\section*{Infrared absorbance loss from etched nanoparticles}

\textbf{Conventions.} SI units. Fields vary as $\exp(-i\omega t)$, and $k=\omega/c=2\pi\tilde\nu$, with $\tilde\nu$ the vacuum wavenumber. Absorbance is decadic. The letter $e$ is the etch per cycle, a length. A bulk mode is a lattice vibration spread through the volume of a particle. It is described by a scalar relative permittivity $\varepsilon=\varepsilon'+i\varepsilon''$, with $\varepsilon''>0$, taken to be independent of particle size. The surrounding gas has relative permittivity 1. Surface groups are taken not to absorb at the frequency of observation.

\subsection*{Problem 1. One small sphere}

A homogeneous, nonmagnetic sphere of radius $r$ lies in a plane wave of amplitude $E_0$, with $kr\ll1$ and $|\varepsilon|^{1/2}kr\ll1$. Show that its absorption cross-section is proportional to its volume. Compare scattering with absorption.

\textbf{Solution.} Under these conditions the field near the sphere is quasi-static. Let $R$ be the distance from the centre and $\theta$ the angle from the field. Laplace's equation is solved by
\begin{equation}
\Phi_{\rm in}=-E_{\rm in}R\cos\theta,\qquad
\Phi_{\rm out}=\left(-E_0R+\frac{b}{R^2}\right)\cos\theta .
\end{equation}
Continuity of the potential at $R=r$ gives $E_{\rm in}=E_0-b/r^3$. Continuity of the normal displacement gives $\varepsilon E_{\rm in}=E_0+2b/r^3$. Hence
\begin{equation}
E_{\rm in}=\frac{3E_0}{\varepsilon+2},\qquad
b=r^3E_0\,\frac{\varepsilon-1}{\varepsilon+2}.
\end{equation}
The inner field is uniform, so the mean power dissipated in the volume $V=4\pi r^3/3$ is $\tfrac12\omega\varepsilon_0\varepsilon''|E_{\rm in}|^2V$. Divide by the incident intensity $\tfrac12c\varepsilon_0|E_0|^2$:
\begin{equation}
\sigma=\kappa V,\qquad
\kappa=\frac{9k\varepsilon''}{|\varepsilon+2|^2}.
\label{eq:sigma}
\end{equation}
The spectrum is contained in $\kappa(\omega)$ and the size in $V$.

The induced dipole scatters with the Rayleigh cross-section $\sigma_{\rm s}=(8\pi/3)k^4r^6\,|\varepsilon-1|^2/|\varepsilon+2|^2$, so
\begin{equation}
\frac{\sigma_{\rm s}}{\sigma}=\frac{2}{9}\,(kr)^3\,\frac{|\varepsilon-1|^2}{\varepsilon''}.
\label{eq:scat}
\end{equation}
We require this ratio to be much less than 1 and count absorption as the whole extinction. The ratio falls as $r^3$, so a requirement met before etching stays met.

\subsection*{Problem 2. Powder in a grid}

Equal spheres fill the openings of a uniformly illuminated grid. The wires are opaque and cast geometrical shadows, leaving an open area fraction $f$. There are $n$ spheres per unit open area, and $n$ may vary from place to place. Treat the spheres as independent absorbers, with no dipole coupling and no reflection at the faces of the layer. When is the absorbance proportional to the particle volume?

\textbf{Solution.} By the Beer--Lambert law a ray is attenuated by $\exp(-\tau)$, with optical depth $\tau=n\sigma$. Let $\langle\cdot\rangle$ be the average over the open area. Of an incident power $P$, the loaded grid passes $fP\langle\exp(-\tau)\rangle$ and the empty grid passes $fP$. With the empty grid as reference, $f$ cancels:
\begin{equation}
A=-\log_{10}\langle\exp(-\tau)\rangle .
\label{eq:A}
\end{equation}
For uniform loading, $A\ln10=\tau$ at any optical depth.

For uneven loading, bound the average on both sides. Jensen's inequality gives $\langle\exp(-\tau)\rangle\ge\exp(-\langle\tau\rangle)$. For $\tau\ge0$ we have $\exp(-\tau)\le1-\tau+\tau^2/2$, and the logarithm of a positive number is at most that number minus 1. Therefore
\begin{equation}
\langle\tau\rangle-\tfrac12\langle\tau^2\rangle\;\le\;A\ln10\;\le\;\langle\tau\rangle .
\label{eq:bound}
\end{equation}
Since $\langle\tau^2\rangle\le\tau_{\max}\langle\tau\rangle$, the relative difference between $A\ln10$ and $\langle\tau\rangle$ is at most $\tau_{\max}/2$. In the weak-absorption limit, $\tau_{\max}\ll1$, any distribution of the loading thus gives
\begin{equation}
A=\frac{\kappa\langle n\rangle}{\ln10}\,\frac{4\pi r^3}{3}.
\label{eq:linear}
\end{equation}

\subsection*{Problem 3. The cube law}

An etch cycle consists of a modification step and a removal step that strips the whole modified layer. Each cycle removes the same depth $e$ from the entire surface of every sphere; contacts between spheres are ignored. No sphere enters or leaves the beam. Spectra are taken after the removal step, at a fixed temperature, so that $\kappa$ is the same in all of them. Find the absorbance $A_N$ after $N$ cycles, starting from radius $r_0$. When has half of it gone?

\textbf{Solution.} A sphere that recedes uniformly along its normal remains a sphere, with $r_N=r_0-Ne$. Etching lowers $\tau$ everywhere, so Eq.~\eqref{eq:linear} holds throughout if it holds at the start. Its prefactor is constant and cancels:
\begin{equation}
\boxed{\;\frac{A_N}{A_0}=\left(1-\frac{Ne}{r_0}\right)^3\;}\qquad 0\le Ne\le r_0 .
\label{eq:cube}
\end{equation}
For $Ne>r_0$ the spheres are consumed and $A_N=0$.

The factor on the right contains no frequency. The band keeps its position and shape, and its area obeys the same law as its height.

Setting $A_N/A_0=1/2$, with $N$ treated as continuous, gives
\begin{equation}
N_{1/2}=\left(1-2^{-1/3}\right)\frac{r_0}{e}.
\label{eq:half}
\end{equation}
Half the absorbance is lost when the radius has fallen by 20.6\,\%.

\subsection*{Problem 4. Loss per cycle}

Find the loss $\Delta A_N=A_{N-1}-A_N$ in cycle $N$. Show that it falls from cycle to cycle although $e$ is constant.

\textbf{Solution.} Put $x=e/r_0$ and $u=1-(N-\tfrac12)x$, the reduced radius midway through the removal in cycle $N$. For $Nx\le1$, Eq.~\eqref{eq:cube} gives $\Delta A_N/A_0=(u+x/2)^3-(u-x/2)^3$. The terms even in $x$ cancel:
\begin{equation}
\frac{\Delta A_N}{A_0}=3x\left[1-\left(N-\tfrac12\right)x\right]^2+\frac{x^3}{4}.
\label{eq:loss}
\end{equation}
Multiplied by the initial volume, this is the volume of the removed shell, $4\pi e\,(r_{\rm m}^2+e^2/12)$, with $r_{\rm m}=ur_0$. For $e\ll r_{\rm m}$ the loss is proportional to the etch per cycle times the remaining surface area.

For the change in the loss, put $v=1-Nx$ and use $(v+x)^3-2v^3+(v-x)^3=6vx^2$:
\begin{equation}
\Delta A_N-\Delta A_{N+1}=6A_0x^2(1-Nx)>0,
\label{eq:second}
\end{equation}
for $N\ge1$ and $(N+1)x\le1$. Each cycle removes less absorbance than the one before, because the same depth is taken from a smaller surface. A falling loss per cycle is therefore no proof that the etch is slowing.

\subsection*{Problem 5. Recovering the etch per cycle}

(a) Obtain the etch per cycle from absorbances without supposing it constant. (b) Let the initial radii be distributed symmetrically about a mean $r_0$, with standard deviation $s>0$. In which direction does the equal-sphere analysis err?

\textbf{Solution.} (a) Equation~\eqref{eq:linear} holds for any sequence of radii, so
\begin{equation}
y_N\equiv\left(\frac{A_N}{A_0}\right)^{1/3}=\frac{r_N}{r_0}.
\end{equation}
The mean etch per cycle between readings $M$ and $N>M$ is
\begin{equation}
e_{M,N}=r_0\,\frac{y_M-y_N}{N-M}.
\label{eq:invert}
\end{equation}
A constant etch makes $y_N$ a straight line in $N$, of slope $-e/r_0$. The absorbance ratios fix $e/r_0$; to obtain $e$, the radius $r_0$ must be supplied separately.

(b) Cross-sections of independent spheres add, so the absorbance follows the number average of the cubed radius, written with a bar. Let the etched depth $z=Ne$ be smaller than the smallest initial radius. Write each initial radius as $r_0+\xi$. Symmetry gives $\overline{\xi}=\overline{\xi^3}=0$, and $\overline{\xi^2}=s^2$. Then
\begin{equation}
\overline{(r_0+\xi-z)^3}=(r_0-z)^3+3s^2(r_0-z).
\end{equation}
With $v=1-z/r_0$ and $w=3s^2/r_0^2$,
\begin{equation}
\frac{A_N}{A_0}=\frac{v^3+wv}{1+w}=v^3+\frac{w\,v\,(1-v^2)}{1+w}.
\label{eq:spread}
\end{equation}
The last term is positive for $0<v<1$, so $y_N>v$. Used with the mean radius, Eq.~\eqref{eq:invert} underestimates the mean etch per cycle since the start, $e_{0,N}$.

\subsection*{Problem 6. Reaching every particle}

Problem 3 assumes that each cycle removes the same depth from every sphere throughout the powder. A uniformly loaded layer of thickness $h$ is exposed on both faces to an ideal reactant gas of number density $C=p/k_{\rm B}T$. The surface consumes $\Gamma$ molecules per unit area, instantly, and is then inert. The flux per unit area of the layer is $-D$ times the gradient of the gas density in the pores, with $D$ uniform. Find the exposure time that saturates the layer.

\textbf{Solution.} The layer holds $n/h$ spheres per unit volume and consumes
\begin{equation}
\rho=\frac{4\pi r^2\Gamma n}{h}
\end{equation}
molecules per unit volume. Instant reaction produces a sharp front at a depth $\ell$ below each face, where the gas density vanishes. Take $C\ll\rho$, so that the profile behind the front is quasi-steady and hence linear. The flux $DC/\ell$ advances the front:
\begin{equation}
\rho\,\frac{d\ell}{dt}=\frac{DC}{\ell},\qquad \ell^2=\frac{2DCt}{\rho}.
\end{equation}
The two fronts meet at $\ell=h/2$, at the time
\begin{equation}
t_{\rm sat}=\frac{\rho h^2}{8DC}=\frac{\pi r^2\Gamma nh}{2DC}.
\end{equation}
With the initial solid fraction $\phi=4\pi r_0^3n/(3h)$, the first cycle needs
\begin{equation}
t_{\rm sat}=\frac{3\phi\Gamma h^2}{8DCr_0}.
\label{eq:dose}
\end{equation}
During etching $n$ is fixed and $r$ falls. Provided $h$ does not grow and $D$ does not fall, an exposure that saturates the first cycle saturates all later ones. The condition applies to each of the two reactants.

\subsection*{Problem 7. ZrO$_2$ nanoparticles in a tungsten grid}

Model ZrO$_2$ powder pressed into a tungsten grid by the premises of Problems 1--3, the tungsten acting as the opaque, unetched support. Assume equal spheres with $r_0$ = 10 nm, in a uniform layer with $h$ = 50 $\mu$m and $\phi$ = 0.3. At $\tilde\nu$ = 800 cm$^{-1}$, assume $\varepsilon'$ = 2 and $\varepsilon''$ = 0.05 in the wing of a bulk mode. All results belong to this model.

Made-up readings, referred to the empty grid, are $A$ = 0.0920, 0.0507, 0.0241 and 0.00895 after 0, 30, 60 and 90 cycles.

(a) Check the optical conditions and calculate $A_0$.

(b) Decide whether the etch slows, and find $e$.

(c) Find the saturating exposure at $p$ = 100 Pa and $T$ = 500 K. For either reactant assume $\Gamma$ = 5 nm$^{-2}$ and $D$ = 1 mm$^2$/s.

(d) Reanalyse the first and last readings for uneven loading: two equal areas with $\tau=\langle\tau\rangle(1\pm\delta)$ and an assumed $\delta$ = 0.5.

(e) Reanalyse them for uniform loading with equal numbers of two radii $r_0\pm s$, with an assumed $s$ = 2 nm.

\textbf{Solution.} (a) Here $kr_0$ = 0.0050 and $|\varepsilon|^{1/2}kr_0$ = 0.0071. Equation~\eqref{eq:scat} gives $\sigma_{\rm s}/\sigma$ = 5.7 × 10⁻⁷. All three are much less than 1. Equation~\eqref{eq:sigma} gives $\kappa$ = 141 cm$^{-1}$. Since $nV=\phi h$ at the start, $\tau=\kappa\phi h$ = 0.212 and $A_0$ = 0.0921, within 1\,\% of the first reading. The loading is uniform, so Eq.~\eqref{eq:linear} applies at this optical depth.

(b) Take cube roots and apply Eq.~\eqref{eq:invert}. The last two columns are means over the interval that ends at the given $N$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $A_N$ & $y_N$ & $10^3\,\Delta A$ per cycle & etch per cycle (nm)\\
\hline
0 & 0.0920 & 1 & -- & --\\
30 & 0.0507 & 0.820 & 1.38 & 0.0600\\
60 & 0.0241 & 0.640 & 0.887 & 0.0600\\
90 & 0.00895 & 0.460 & 0.505 & 0.0600\\
\hline
\end{tabular}
\end{center}

From the first interval to the last, the loss per cycle falls by a factor of 2.73. The three values of the etch per cycle agree within 1\,\%, so to that precision the etch does not slow. The whole run gives $e$ = 0.0600 nm.

By Eq.~\eqref{eq:half}, $N_{1/2}$ = 34.4, whereas the spheres are consumed at $r_0/e$ = 167 cycles. By Eq.~\eqref{eq:loss}, the first cycle removes 1.79\,\% of $A_0$ and cycle 90 removes 0.386\,\% of $A_0$.

The absorbance ratio $A_N/A_0$ flattens as the cycles accumulate, while its cube root $y_N=r_N/r_0$ falls along a straight line. Both curves follow from Eq.~\eqref{eq:cube} with $r_0$ = 10 nm and a constant $e$ = 0.0600 nm, and the points are the made-up readings and their cube roots. At the marked $N_{1/2}$, half the absorbance is gone although the radius has fallen by only 20.6\,\%.

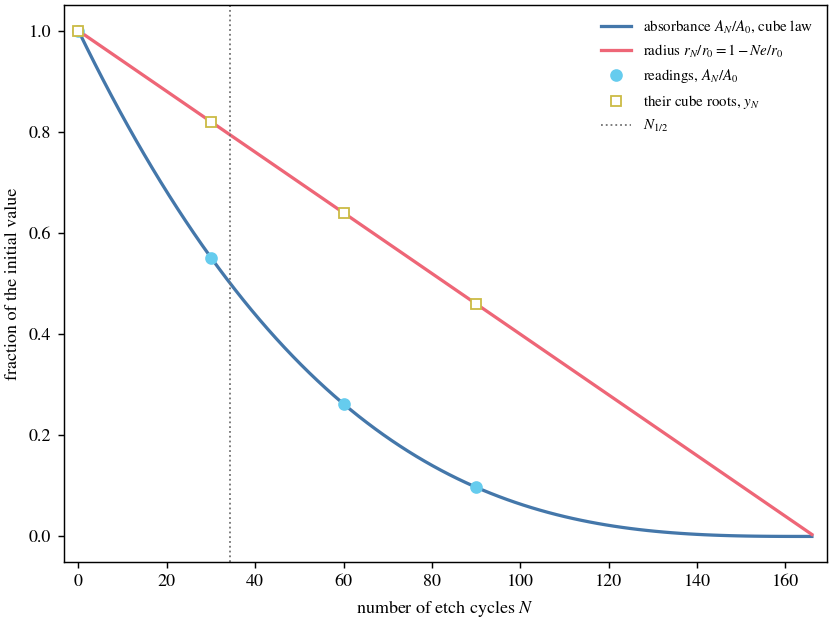

(c) The ratio $C/\rho$ is 3.2 × 10⁻⁵, which meets the quasi-steady condition. Equation~\eqref{eq:dose} gives $t_{\rm sat}$ = 9.7 s for each reactant.

(d) Equation~\eqref{eq:A} becomes
\begin{equation}
A\ln10=\langle\tau\rangle-\ln\cosh\bigl(\delta\langle\tau\rangle\bigr).
\end{equation}
For $\delta<1$ the right side increases with $\langle\tau\rangle$, so each reading has one solution. The first reading gives $\langle\tau\rangle$ = 0.218 and the last gives 0.0207, both in accord with Eq.~\eqref{eq:bound}. Since $\langle\tau\rangle\propto r^3$, the cube root of their ratio replaces $y_N$ in Eq.~\eqref{eq:invert}. The mean etch per cycle is 0.0604 nm, which is 0.7\,\% above the value in (b).

(e) Here $w$ = 0.12. Solving Eq.~\eqref{eq:spread} for the last reading gives $v$ = 0.395 and $z$ = 6.05 nm. This depth is less than the smaller radius, 8.0 nm, as the equation requires. The mean etch per cycle is 0.0672 nm, which is 12\,\% above the value in (b). For these model parameters, the spread of radii shifts the inferred etch per cycle more than the uneven loading does.